\section*{Drive-in with an evaporating surface: what is conserved}

\subsection*{Premises and notation}

The wafer fills $x>0$ and its surface stays at $x=0$. The dopant concentration $N$ diffuses with a coefficient $D$ that is independent of depth, concentration and time. The drive-in budget $T=Dt$ is a length squared, not a temperature. Evaporation into vacuum is modelled as a perfect sink, with no return from the gas:
\begin{equation}\label{eq:pde}
\frac{\partial N}{\partial T}=\frac{\partial^2N}{\partial x^2},\qquad N(0,T)=0,\qquad N(x,0)=N_0(x).
\end{equation}
At depth, $N$ and its gradient decay faster than any power of $x$. Define the dose and the first moment,
\begin{equation}\label{eq:defs}
Q(T)=\int_0^\infty N\,dx,\qquad M(T)=\int_0^\infty xN\,dx,
\end{equation}
with initial values $Q_0$ and $M_0$.

The initial profile comes from a predeposition at fixed surface concentration $N_s$ with budget $T_1$. Since $\int_0^\infty\mathrm{erfc}\,u\,du=1/\sqrt{\pi}$ and $\int_0^\infty u\,\mathrm{erfc}\,u\,du=1/4$,
\begin{equation}\label{eq:predep}
N_0=N_s\,\mathrm{erfc}\frac{x}{2\sqrt{T_1}},\qquad Q_0=2N_s\sqrt{\frac{T_1}{\pi}},\qquad M_0=N_sT_1 .
\end{equation}
Wanted: the profile, the retained dose and the junction depth for $T\gg T_1$.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its result (W3).}

Step 1. The late profile has a width of order $\sqrt{T}$ and must vanish at the surface. Take the shape of the derivative of the spreading Gaussian, with an amplitude to be fixed:
\begin{equation}
N=A(T)\,x\,e^{-x^2/4T},\qquad Q=2T\,A(T). \tag{W1}
\end{equation}

Step 2. The source is off during the drive-in, so ``the dose is that of the predeposition'':
\begin{equation}
2T\,A(T)=Q_0 . \tag{W2}
\end{equation}

Step 3. Solve for $A$ and insert it:
\begin{equation}
N_{\mathrm w}=\frac{Q_0\,x}{2T}\,e^{-x^2/4T}\qquad\text{(wrong)}. \tag{W3}
\end{equation}
This profile is positive for $x>0$, has the right dimension and vanishes at the surface. It peaks at $x=\sqrt{2T}$ with height $Q_0e^{-1/2}/\sqrt{2T}$.

\subsection*{The symptom}

By Fick's law the flux out of the wafer is $D\,\partial_xN$ at $x=0$. For (W3) the surface gradient is $Q_0/2T$, which is positive. Between budgets $T_a$ and $T_b$ the dose that evaporates is therefore
\begin{equation}\label{eq:loss}
\int_{T_a}^{T_b}\frac{Q_0}{2T}\,dT=\frac{Q_0}{2}\ln\frac{T_b}{T_a}.
\end{equation}
For $T_b/T_a>e^2$ this exceeds all the dopant that was deposited, while (W2) says that the wafer still holds all of it. The dopant balance fails.

Substitution in the diffusion equation shows where the surplus comes from:
\begin{equation}\label{eq:residual}
\frac{\partial N_{\mathrm w}}{\partial T}-\frac{\partial^2N_{\mathrm w}}{\partial x^2}=\frac{N_{\mathrm w}}{2T}\neq0 .
\end{equation}
The right side is a spurious volume source. Its integral over depth is $Q_0/2T$, so it replaces each atom that evaporates.

\subsection*{The faulty line}

The fault is in (W2). To find what is conserved, multiply \eqref{eq:pde} by a polynomial weight $w(x)$ and integrate twice by parts:
\begin{equation}\label{eq:weight}
\frac{d}{dT}\int_0^\infty wN\,dx=\int_0^\infty w''N\,dx+w'(0)\,N(0,T)-w(0)\,\partial_xN(0,T).
\end{equation}
The choices $w=1$ and $w=x$ give
\begin{equation}\label{eq:balance}
\frac{dQ}{dT}=-\partial_xN(0,T),\qquad \frac{dM}{dT}=N(0,T).
\end{equation}
The boundary condition thus selects the invariant. A sealed surface, $\partial_xN(0,T)=0$, conserves the dose. A perfect sink, $N(0,T)=0$, conserves the first moment. Line (W2) joins the invariant of the first problem to the shape that belongs to the second. From here on, $M=M_0$ is a constant.

\subsection*{The mended derivation}

Keep (W1) and fix its amplitude by the first moment:
\begin{equation}\label{eq:mend}
M=A\int_0^\infty x^2e^{-x^2/4T}\,dx=2\sqrt{\pi}\,T^{3/2}A .
\end{equation}
The late profile is then
\begin{equation}\label{eq:late}
\boxed{\,N_{\mathrm{late}}=\frac{M\,x}{2\sqrt{\pi}\,T^{3/2}}\,e^{-x^2/4T}\,}
\end{equation}
It satisfies the diffusion equation and the surface condition.

The shape in (W1) was a guess and still needs proof. Continue $N_0$ to $x<0$ as an odd function, which enforces $N(0,T)=0$, and propagate it with the Gaussian kernel:
\begin{equation}\label{eq:image}
\begin{aligned}
N&=\frac{1}{2\sqrt{\pi T}}\int_0^\infty N_0(\xi)\left[e^{-(x-\xi)^2/4T}-e^{-(x+\xi)^2/4T}\right]d\xi\\
&=\frac{e^{-x^2/4T}}{\sqrt{\pi T}}\int_0^\infty N_0(\xi)\,e^{-\xi^2/4T}\sinh\frac{x\xi}{2T}\,d\xi .
\end{aligned}
\end{equation}
Let $N_0$ be concentrated within a depth of order $\ell$. For $\ell^2\ll T$ and $x\ell\ll T$, replace the exponential under the last integral by $1$ and the hyperbolic sine by its argument. The integral becomes $Mx/2T$, and \eqref{eq:late} follows. The kernel is odd in $\xi$, so its expansion has no constant term, which is the term that would multiply $Q_0$.

The peak of \eqref{eq:late} lies at $x=\sqrt{2T}$. Its height and the retained dose are
\begin{equation}\label{eq:dose}
N_{\mathrm{peak}}=\frac{M\,e^{-1/2}}{\sqrt{2\pi}\,T},\qquad Q=\frac{M}{\sqrt{\pi T}} .
\end{equation}
Now $dQ/dT=-M/(2\sqrt{\pi}\,T^{3/2})$, which is minus the surface gradient of \eqref{eq:late}. The balance \eqref{eq:balance} holds and the symptom is gone.

For the predeposition \eqref{eq:predep}, $\ell=\sqrt{T_1}$ and the retained fraction is
\begin{equation}\label{eq:fraction}
\boxed{\,\frac{Q}{Q_0}=\frac12\sqrt{\frac{T_1}{T}}\,}\qquad(T\gg T_1).
\end{equation}

\subsection*{Check against a closed form}

Predeposition and drive-in together amount to a surface concentration switched to $N_s$ and, a budget $T_1$ later, back to zero. Superposing the two step responses solves \eqref{eq:pde} for any $T>0$:
\begin{equation}\label{eq:full}
N=N_s\left[\mathrm{erfc}\frac{x}{2\sqrt{T+T_1}}-\mathrm{erfc}\frac{x}{2\sqrt{T}}\right].
\end{equation}
Apply the integrals of \eqref{eq:predep} to each term. The first moment is $N_s(T+T_1)-N_sT=N_sT_1$, constant as required. The retained fraction is
\begin{equation}\label{eq:fullfraction}
\frac{Q}{Q_0}=\sqrt{1+\frac{T}{T_1}}-\sqrt{\frac{T}{T_1}},
\end{equation}
which tends to \eqref{eq:fraction} for $T\gg T_1$. Expanding \eqref{eq:full} in $T_1$ at fixed $x$ and $T$ gives
\begin{equation}\label{eq:next}
N=N_{\mathrm{late}}\left[1+\frac{T_1}{2T}\left(\frac{x^2}{4T}-\frac32\right)+\dots\right].
\end{equation}

\subsection*{Size of the error: aluminium in silicon}

The wrong and the mended profile have the same shape. Their ratio is the same at every depth and grows with the drive-in:
\begin{equation}\label{eq:ratio}
K=\frac{N_{\mathrm w}}{N_{\mathrm{late}}}=\frac{Q_0\sqrt{\pi T}}{M}=2\sqrt{\frac{T}{T_1}} .
\end{equation}

Take a model of aluminium driven into silicon in vacuum at $1250\,^\circ$C for $t=72000$ s. Its assumed parameters are $D=5 \times 10^{-11}$ cm$^2$/s at that temperature, $N_s=10^{19}$ cm$^{-3}$, $T_1=4\ \mu\mathrm{m}^2$ and a uniform, fixed donor background $N_B=10^{14}$ cm$^{-3}$. All results below are those of this model.

Then $T=360\ \mu\mathrm{m}^2$ and $T/T_1=90$. The late profile peaks at a depth of $26.8\ \mu$m. It crosses $N_B$ once on each side of the peak; define the junction depth $x_j$ as the deeper root of $N=N_B$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Wrong (W3) & Mended \eqref{eq:late} & Closed form \eqref{eq:full}\\
\hline
$Q/Q_0$ & $1$ & $0.0527$ & $0.0526$\\
$Q$ (cm$^{-2}$) & $2.26 \times 10^{15}$ & $1.19 \times 10^{14}$ & $1.19 \times 10^{14}$\\
$N$ at $x=\sqrt{2T}$ (cm$^{-3}$) & $5.10 \times 10^{17}$ & $2.69 \times 10^{16}$ & $2.67 \times 10^{16}$\\
$x_j$ ($\mu$m) & $123.3$ & $103.5$ & $103.8$\\
\hline
\end{tabular}
\end{center}

The slip overstates the dose and the peak concentration by the factor $K=19.0$. By \eqref{eq:fullfraction}, $94.7$\,\% of the deposited aluminium has evaporated, whereas the attempt keeps all of it.

The aluminium concentration $N$ is plotted against depth on a logarithmic concentration scale for the wrong, the mended and the closed-form profile, at $T=360\ \mu\mathrm{m}^2$ and $T_1=4\ \mu\mathrm{m}^2$. The mended profile nearly coincides with the closed form, while the wrong one lies above it by the same factor $K$ at every depth. On the steep tail this offset moves the crossing with the background $N_B$ only from $x_j=103.5\ \mu$m to $x_{\mathrm w}=123.3\ \mu$m.

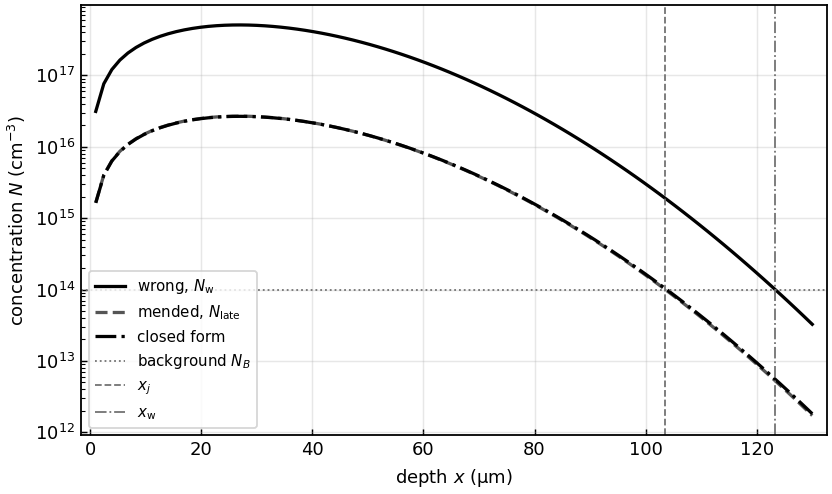

The junction responds logarithmically. Equating $N_{\mathrm w}$ at the wrong depth $x_{\mathrm w}$ to $N_{\mathrm{late}}$ at $x_j$ gives
\begin{equation}\label{eq:shift}
x_{\mathrm w}^2-x_j^2=4T\ln\frac{Kx_{\mathrm w}}{x_j} .
\end{equation}
The attempt puts the junction $19.8\ \mu$m too deep, an error of $19.1$\,\%. By comparison, the correction term in \eqref{eq:next} is $3.3$\,\% of the concentration at $x_j$, and the mended junction depth differs from that of the closed form by $0.25\ \mu$m.

For the recipe, the late profile scales as $N_sT_1$, not as $N_s\sqrt{T_1}$, and its peak falls as $1/T$, not as $1/\sqrt{T}$. Reaching the profile promised by (W3) with the same two budgets would take a predeposition surface concentration $K$ times as high.